## The fully frustrated XY model: scales and limits

**Scales.** Take bosons on a square lattice of unit spacing, with hopping $t$, repulsion $U$, integer filling $n\gg1$ and flux $2\pi f=\pi$ per plaquette, and assume $Un\gg t$. Freezing the amplitudes in the hopping term gives

$$H=\frac U2\sum_i\delta n_i^2-J\sum_{\langle ij\rangle}\cos\phi_{ij},\qquad \phi_{ij}=\theta_i-\theta_j-A_{ij},$$

with $J=2nt$, phases $\theta_i$, conjugate number fluctuations $\delta n_i$ and link phases $A_{ij}$. Set $k_B=1$. The dimensionless parameters are $\tau=T/J$ and $u=U/J$. Classically $u$ drops out, so transition temperatures are pure numbers times $J$.

**Half charges.** With $|\phi|\le\pi$, the circulation around a plaquette is $2\pi m$, with $m$ half an odd integer. A four-site ring with unit hopping and flux $\pi$ has largest eigenvalue $\sqrt2$, so $\sum\cos\phi\le2\sqrt2$, attained at $\phi=\pm\pi/4$, $m=\pm1/2$. Neighbouring plaquettes traverse their shared bond oppositely, so the ground state is a checkerboard with energy $-\sqrt2J$ per site. The global phase and the two checkerboards give $U(1)\times Z_2$.

The gradient energy $\frac12\Gamma(\nabla\theta)^2$ has ground-state stiffness $\Gamma_0=J/\sqrt2$. An excess charge $q$ costs $\pi\Gamma q^2\ln L$ at system size $L$: the charges form a Coulomb gas.

**Temperature.** For $N$ classical sites with periodic boundaries, summing over horizontal bonds,

$$\Gamma=\frac JN\Big\langle\sum\cos\phi\Big\rangle-\frac{J^2}{NT}\operatorname{Var}\sum\sin\phi\le\Gamma_0 .$$

For $\tau\ll1$, equipartition makes the first term $\Gamma_0-T/4$. The sine sum fluctuates as $\sum\pm\,\delta\phi^2/(2\sqrt2)$, with staggered signs, and $\delta\phi$ has spectrum $Tg/\Gamma_0$, where $g=(1-\cos k_x)/(2-\cos k_x-\cos k_y)$. By Wick's theorem the second term subtracts $TS/2$, with the Brillouin-zone average

$$S=\overline{g(\mathbf k)\,g(\mathbf k+(\pi,\pi))}=\frac1{2\pi}\int_0^\pi\frac{\sin^2k\,dk}{\sqrt{(2-\cos k)^2-1}}=\frac12-\frac1\pi .$$

Hence, to first order,

$$\Gamma=\Gamma_0-cT,\qquad c=\frac{\pi-1}{2\pi}.$$

For $\tau\gg1$, expand each bond weight in Bessel functions $I_p(1/\tau)$. The flux makes the plaquette term negative, and the phase-averaged Boltzmann weight $Z$ obeys

$$\frac{\ln Z}N=2\ln I_0-2\Big(\frac{I_1}{I_0}\Big)^4+\dots=\frac1{2\tau^2}-\frac5{32\tau^4}+\dots$$

In both expansions the correction rivals the leading term at $\tau\sim1$.

**Interaction.** For $u\ll1$, harmonic modes have $\hbar^2\omega^2=2U\Gamma_0(2-\cos k_x-\cos k_y)$. Expanding $T\ln[2\sinh(\hbar\omega/2T)]$ gives the quantum free-energy correction $\Delta F=U\Gamma_0/6T$ per site. Equipartition gives $\langle\delta n^2\rangle/n^2=\tau/(un^2)$. Given the premise $un^2=Un/2t\gg1$, requiring this ratio and $\Delta F/T$ to be small defines the classical XY window,

$$\tau/n^2\ll u\ll\tau^2 .$$

For $u\gg1$ the ground state is a Mott insulator. A particle and a hole together cost $U$, and each hops with amplitude $J/2$ in a band with minimum $-\sqrt2J$. The first-order gap is $U-2\sqrt2J$, which extrapolates to zero at $u=2\sqrt2$.

**Length and the two transitions.** Assign each site the mean of its four adjoining charges. This vanishes inside domains and along straight domain walls, and equals $\pm1/4$ at corners. A kink, a unit step in a wall, has two corners of equal sign, so $q=\pm1/2$.

With $K_R=\Gamma/T$, a defect of fugacity $y_0\ll1$ and $L^d$ available positions has weight

$$y(L)=y_0L^{\,d-\pi K_Rq^2}.$$

Kinks ($d=1$) therefore unbind at $K_R=4/\pi$, before bulk vortices ($d=2$, $q=1$) unbind at $K_R=2/\pi$, which defines $T_{KT}$. For $K_R<4/\pi$ the kink weight reaches unity at

$$\ell=y_0^{-1/(1-\pi K_R/4)}.$$

Each kink shifts the phase difference across the wall by $\pi$, so walls longer than $\ell$ lose phase coherence.

Korshunov's scaling argument takes three premises: the checkerboard melts continuously at $T_{\rm Ising}$; kinks unbind below that temperature; and walls form a network on the scale of the Ising correlation length $\xi$. Since $\xi$ diverges while $\ell$ stays finite, incoherent walls destroy the stiffness before the checkerboard melts:

$$T_{KT}<T_{\rm Ising}.$$

**Numbers.** Assume a model optical lattice with $t/h=$ 20 Hz, $U/h=$ 20 Hz and $n=$ 50. Then $J=$ 96.0 nK and $u=$ 0.010. The bound $\Gamma\le\Gamma_0$ gives $T_{\rm kink}\le\pi\Gamma_0/4=$ 53.3 nK and $T_{KT}\le\pi\Gamma_0/2=$ 107 nK. The first-order stiffness, which omits vortices and walls, reaches the kink threshold at $T=\Gamma_0/(4/\pi+c)=$ 42.0 nK. There $un^2=$ 25, $\langle\delta n^2\rangle/n^2=$ 0.018 and $\Delta F/T=$ 0.0061, inside the classical window.

The stiffness to first order, $\Gamma_0-cT$, is plotted against temperature for $J=$ 96.0 nK, together with the unbinding thresholds $4T/\pi$ for kinks and $2T/\pi$ for bulk vortices. It meets the kink line first, at 42.0 nK, and the vortex line only at a higher temperature, where $\tau$ is no longer small and the expansion is merely an extrapolation. The two thresholds cross the horizontal line $\Gamma_0$ at the upper bounds on $T_{\rm kink}$ and $T_{KT}$, 53.3 nK and 107 nK.

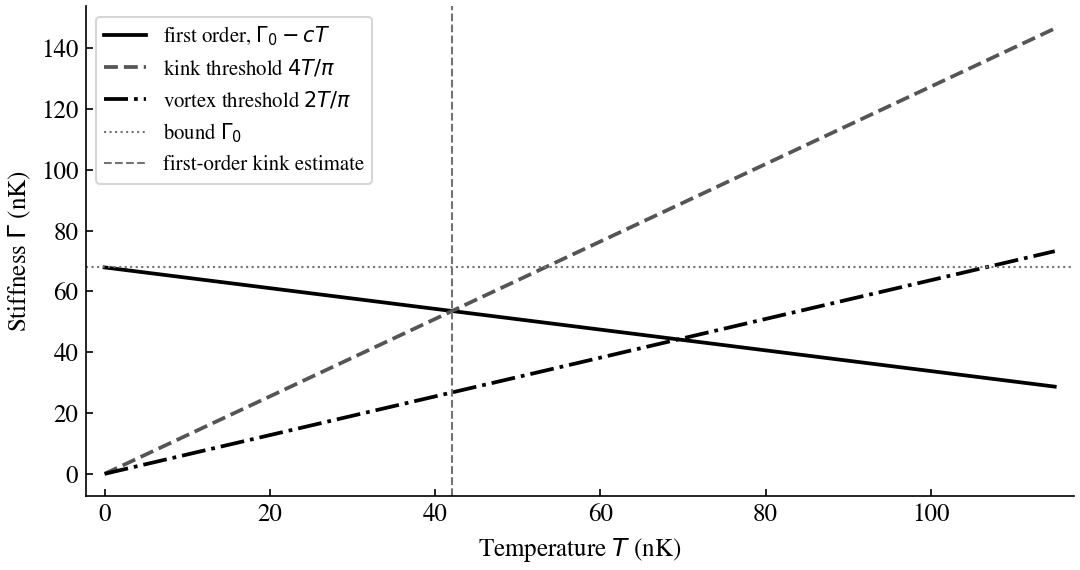

